Question

How is the open-short de-embedding formula derived, and why does the open appear in it twice?

I want the capacitance-voltage curve of a SiGe heterojunction diode that sits in ground-signal-ground (GSG) pads. At each frequency I have three complex admittances: Ym from the structure with the diode, Yo from an "open" dummy with the diode left out, and Ys from a "short" dummy with metal in its place. The formula I am supposed to use for the diode is

    Yd = 1/[1/(Ym − Yo) − 1/(Ys − Yo)].

What assumptions does it rest on? Why is Yo subtracted from the short as well as from the diode reading? Could I remove the short first and the open second? And what happens to the doping I extract if I skip the short altogether?

Answer

The formula solves Kirchhoff's laws for one particular circuit: a pad admittance directly across the probe tips and, behind it, a lead impedance in series with the diode. The pads are in parallel with the rest in all three structures, including the short, so their admittance has to come off both Ym and Ys before the leads can be removed.

1. Conventions and premises

Signals vary as exp(jωt), with j² = −1 and ω = 2πf > 0. A capacitance C then has admittance jωC, and an inductance L has impedance jωL. An admittance is the current phasor flowing into a terminal divided by the voltage phasor across the terminal pair. Each circuit equation refers to one frequency and one DC bias.

P1. Linearity. The response to the small signal is linear and time-invariant. The voltage Vd across the diode and the current Id through it obey Id = Yd·Vd.

P2. One port. The readings refer to the probe tips, and the two ground pads are at one potential. The signal pad and the joined ground pads form a single port with voltage V and current I. A reading is the ratio I/V.

P3. Topology. An admittance Yp joins the signal pad to ground at the probe tips. From there the current Id runs along the signal lead, through the diode and back along the ground return. The two leads together drop a voltage Zℓ·Id, where Zℓ is finite and nonzero. There is no other current path.

P4. Dummies. Yp and Zℓ are independent of bias and have the same values in all three structures. In the open, no current passes between the device terminals. In the short, there is no voltage between them.

The device terminals are the two points that the short joins. Everything between them, including the resistance of the diode's neutral layers, counts as part of Yd. No particular frequency dependence is assumed for Yp, Zℓ or Yd.

2. What the three structures read

Kirchhoff's voltage law around the loop formed by the port, the leads and the diode gives

    V = Vd + Zℓ·Id.    (1)

Kirchhoff's current law at the signal pad gives

    I = Yp·V + Id.    (2)

With the diode in place, P1 turns (1) into V = (1 + Zℓ·Yd)·Vd. Take Yd finite and nonzero, and 1 + Zℓ·Yd ≠ 0, so that the divisions below are allowed. The lead current per unit port voltage is then

    Id/V = Yd/(1 + Zℓ·Yd) = 1/(Zℓ + 1/Yd).

Dividing (2) by V and inserting this ratio gives the first reading:

    Ym = Yp + 1/(Zℓ + 1/Yd).    (3)

In the open, Id = 0. Equation (2) reduces to I = Yp·V, so

    Yo = Yp.    (4)

In the short, Vd = 0. Equation (1) gives Id = V/Zℓ, and (2) gives

    Ys = Yp + 1/Zℓ.    (5)

By P4, the same Yp and Zℓ stand in (3), (4) and (5). These are therefore three complex equations for the three complex unknowns Yp, Zℓ and Yd.

3. Solving for the diode

First remove the pads. Subtracting (4) from (3) and from (5) cancels Yp in both:

    Ym − Yo = 1/(Zℓ + 1/Yd),
    Ys − Yo = 1/Zℓ.

Both right-hand sides are nonzero, so they can be inverted into impedances:

    1/(Ym − Yo) = Zℓ + 1/Yd,    (6)
    1/(Ys − Yo) = Zℓ.    (7)

Next remove the leads. Subtracting (7) from (6) cancels Zℓ and leaves the diode impedance Zd = 1/Yd:

    Zd = 1/(Ym − Yo) − 1/(Ys − Yo).

One more inversion gives the open-short formula:

    Yd = 1/[1/(Ym − Yo) − 1/(Ys − Yo)].    (8)

No step involved a series expansion, so under P1 to P4 the result holds without any requirement that Zℓ·Yd or Yp·Zℓ be small.

Over a common denominator, the bracket in (8) has the numerator (Ys − Yo) − (Ym − Yo) = Ys − Ym. An equivalent form is thus

    Yd = (Ym − Yo)·(Ys − Yo)/(Ys − Ym).    (9)

This form shows three limits. If Ym tends to Yo, then Yd tends to zero, and the open is recovered. If Ym tends to Ys, then Yd diverges, and the short is recovered. If the lead impedance tends to zero, Ys diverges, the ratio (Ys − Yo)/(Ys − Ym) tends to 1, and the correction reduces to the plain subtraction Yd = Ym − Yo.

4. Why the open appears twice

By (5), the impedance of the short dummy is

    1/Ys = Zℓ/(1 + Yp·Zℓ),

which is that of the leads and the pads in parallel. Equation (6) contains Zℓ by itself, because the pads have already been taken out of it. Subtracting 1/Ys from (6) would therefore give

    1/(Ym − Yo) − 1/Ys = Zd + Yp·Zℓ²/(1 + Yp·Zℓ).    (10)

The last term is a spurious impedance in series with the diode. Using Ys − Yo in place of Ys removes it.

5. What the topology premise contributes

To see the role of P3, replace it by a general linear two-port between the probe tips and the device terminals, the same in all three structures:

    V = a·Vd + b·Id,
    I = c·Vd + d·Id.

Define Δ = a·d − b·c, and take Δ and the denominators below to be nonzero. Setting in turn Id = Yd·Vd, Id = 0 and Vd = 0 gives

    Ym = (c + d·Yd)/(a + b·Yd),   Yo = c/a,   Ys = d/b.

The three differences needed in (9) are

    Ym − Yo = Δ·Yd/[a·(a + b·Yd)],
    Ys − Yo = Δ/(a·b),
    Ys − Ym = Δ/[b·(a + b·Yd)].

Call Yos the value that the open-short formula returns from these readings. On substitution into (9), the factors b and a + b·Yd cancel, as does one factor Δ:

    Yos = (Δ/a²)·Yd.    (11)

The formula thus returns the device admittance if and only if Δ = a². For the circuit of P3, inserting (1) into (2) gives a = 1, b = Zℓ, c = Yp and d = 1 + Yp·Zℓ. Hence Δ = 1, and the condition is met.

Now add a second shunt admittance Yi at the device end of the leads, present in all three structures. The lead current becomes Id + Yi·Vd. Using it in place of Id in (1) and (2) gives

    a = 1 + Zℓ·Yi,   b = Zℓ,
    c = Yp·(1 + Zℓ·Yi) + Yi,   d = 1 + Yp·Zℓ.

Again Δ = 1, so (11) becomes

    Yos = Yd/(1 + Zℓ·Yi)².    (12)

The three readings cannot reveal such a factor. For any nonzero k, a fixture with coefficients k·a, b/k, k·c and d/k, holding a device of admittance k²·Yd, gives the same Ym, Yo and Ys. The readings fix Yd up to a multiplier, and P3 is the premise that fixes the multiplier.

6. Why the order matters

Removing the short first means subtracting its impedance from the other two impedances, and then subtracting the resulting admittances:

    Yso = 1/(1/Ym − 1/Ys) − 1/(1/Yo − 1/Ys).

For the general two-port,

    1/Ym − 1/Ys = Δ/[d·(c + d·Yd)],
    1/Yo − 1/Ys = Δ/(c·d).

Invert both and subtract. The terms c·d/Δ cancel, leaving Yso = (d²/Δ)·Yd. For the circuit of P3 this is

    Yso = (1 + Yp·Zℓ)²·Yd.    (13)

The reversed order therefore multiplies your diode admittance by (1 + Yp·Zℓ)². It returns Yd for the reversed circuit, in which Yp = 0 and the whole shunt is Yi, because there d = Δ = 1. In either circuit, the element next to the probe tips is the one to remove first.

7. How errors in the readings propagate

Return to P3 and let the readings change by δYm, δYo and δYs. Differentiating the expression for Zd and using (6) and (7) gives, to first order,

    δZd = −(Zℓ + Zd)²·(δYm − δYo) + Zℓ²·(δYs − δYo).

Since δYd = −Yd²·δZd, the abbreviation u = Zℓ·Yd turns this into

    δYd = (1 + u)²·δYm − (1 + 2u)·δYo − u²·δYs.    (14)

The three weights add up to zero, so an admittance offset common to all three readings cancels. As u tends to zero, errors in the diode reading and the open enter with weights 1 and −1, while the weight of the short vanishes as u².

8. From admittance to capacitance and doping

Extracting a doping requires a model of the diode, which is one more premise.

P5. The diode is an abrupt junction of area S between p-type SiGe, with acceptor density NA and permittivity εA, and n-type Si, with donor density ND and permittivity εD. The dopants are uniform and fully ionised, and the depletion approximation applies. There are no traps, no interface charge and no conduction through the depletion layer. The depletion edges follow the signal. The neutral layers and contacts act as a constant series resistance r.

Let q be the elementary charge and U the reverse bias, counted positive. Let Ubi be the electrostatic potential drop across the depletion layer at U = 0; the band offset enters through Ubi. With depletion widths xA and xD, neutrality requires the same magnitude of charge per area on both sides:

    Q = q·NA·xA = q·ND·xD.

By Gauss's law, the magnitude of the displacement field rises linearly from zero at each depletion edge to Q at the interface. The potential drop is the area under the two triangular field profiles:

    Ubi + U = Q·xA/(2εA) + Q·xD/(2εD) = Q²/(2q·εD·N).

The last step eliminates the widths and defines the effective doping N by

    1/N = 1/ND + εD/(εA·NA).

Solving for the charge gives Q = √[2q·εD·N·(Ubi + U)]. The small-signal capacitance is C = S·∂Q/∂U, and so

    1/C² = 2(Ubi + U)/(q·εD·N·S²).    (15)

Under P5 the diode impedance is Zd = r + 1/(jωC). Its real part is r, and its imaginary part gives

    C = −1/(ω·Im Zd).    (16)

Write (15) at two biases U₁ and U₂, with capacitances C₁ and C₂, and subtract. Ubi drops out:

    N = 2(U₂ − U₁)/[q·εD·S²·(1/C₂² − 1/C₁²)].    (17)

Now suppose that you skip the short, and let the leads be Zℓ = R + jωL. By (6), the impedance you attribute to the diode is

    1/(Ym − Yo) = r + R + j[ωL − 1/(ωC)].

Applying (16) to it gives an apparent capacitance Capp with

    1/Capp = 1/C − ω²L.

Take ω²LC < 1 at both biases, so that Capp is positive. The difference of squares in (17) is replaced by

    (1/C₂ − 1/C₁)·(1/C₁ + 1/C₂ − 2ω²L) = (1/C₂² − 1/C₁²)·(1 − ω²L·Ch),

where Ch = 2C₁C₂/(C₁ + C₂) is the harmonic mean of the two capacitances. The apparent doping is therefore

    Napp = N/(1 − ω²L·Ch).    (18)

With L > 0, skipping the short overestimates both the capacitance and the doping.

9. Numerical illustration

Take a model SiGe/Si diode in GSG pads. All of the following diode and fixture parameters are assumed, and the results belong to this model.

    Junction area: S = 400 µm²
    p side: NA = 10¹⁹ cm⁻³, relative permittivity 13
    n side: ND = 10¹⁷ cm⁻³, relative permittivity 12
    Built-in potential: Ubi = 0.8 V
    Diode resistance: r = 5 Ω
    Pads: Yp = Gp + jωCp, with Gp = 0.1 mS and Cp = 40 fF
    Leads: R = 2 Ω and L = 80 pH

The frequency is 10 GHz, and the reverse biases are U₁ = 1 V and U₂ = 3 V. The model has N = 9.909 × 10¹⁶ cm⁻³, and (15) gives C₁ = 273.8 fF and C₂ = 188.4 fF. These are the values that de-embedding has to recover.

At U₁, equations (3) to (5) give the three readings:

    Ym = (2.540 + j21.023) mS
    Yo = (0.100 + j2.513) mS
    Ys = (68.438 − j169.239) mS

Starting from these readings, subtract the open and invert, as in (6) and (7):

    1/(Ym − Yo) = (7.00 − j53.10) Ω
    1/(Ys − Yo) = (2.00 + j5.03) Ω

Their difference and its inverse are

    Zd = (5.00 − j58.13) Ω,
    Yd = (1.47 + j17.08) mS.

The real part of Zd is the assumed r, and (16) gives C₁ = 273.8 fF. The same steps at U₂ give C₂ = 188.4 fF, and (17) returns N = 9.909 × 10¹⁶ cm⁻³, the model's value. At U₁ the magnitude of u is 0.0927, so by (14) an error in the short reading enters Yd with a weight of magnitude 0.00860.

Applying (16) and (17) after each of the other treatments of the same readings gives the following.

No correction: C₁ appears as 339.5 fF and C₂ as 240.4 fF. The doping appears as 1.70 × 10¹⁷ cm⁻³, which is 72% too high.

Short removed first, then open: C₁ appears as 266.8 fF and C₂ as 183.7 fF, as a result of the factor in (13). The doping appears as 9.42 × 10¹⁶ cm⁻³, which is 4.9% too low.

Open subtracted, short skipped: C₁ appears as 299.7 fF and C₂ as 200.4 fF. The doping appears as 1.07 × 10¹⁷ cm⁻³, which is 7.6% too high, in agreement with (18) for ω²L·Ch = 0.0705.

The errors from skipping the short and from reversing the order have opposite signs, and both grow roughly as the square of the frequency. The plot shows the doping extracted from the biases U₁ = 1 V and U₂ = 3 V, divided by the model's N, with the diode and fixture parameters held at the values above. Subtracting only the open gives too much doping, as in (18), and removing the short first gives too little, while the open-short formula (8) returns N at every frequency.

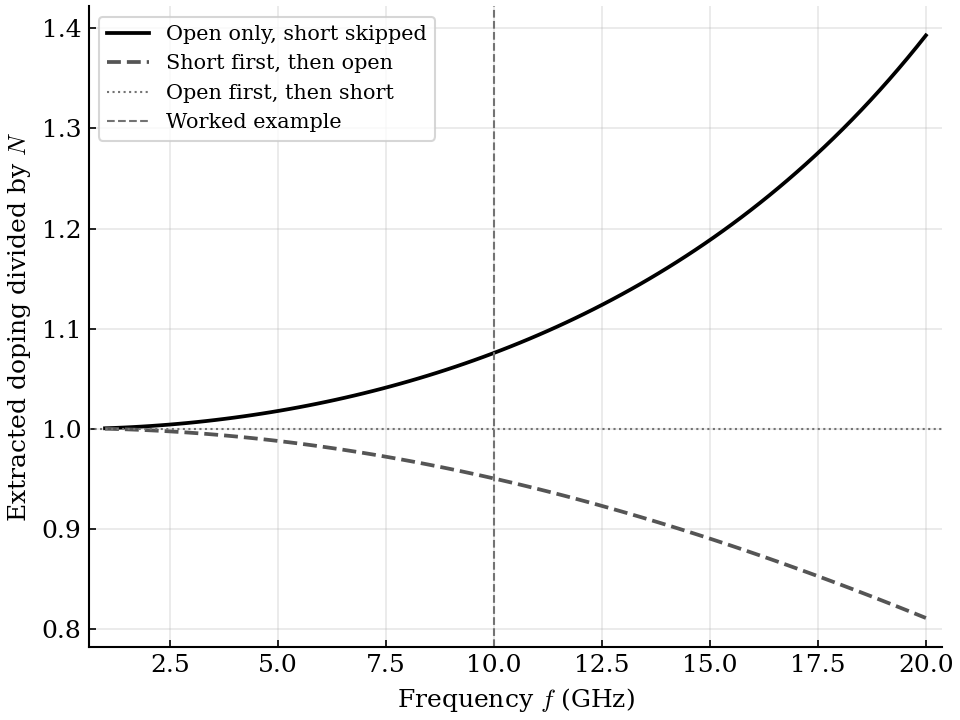

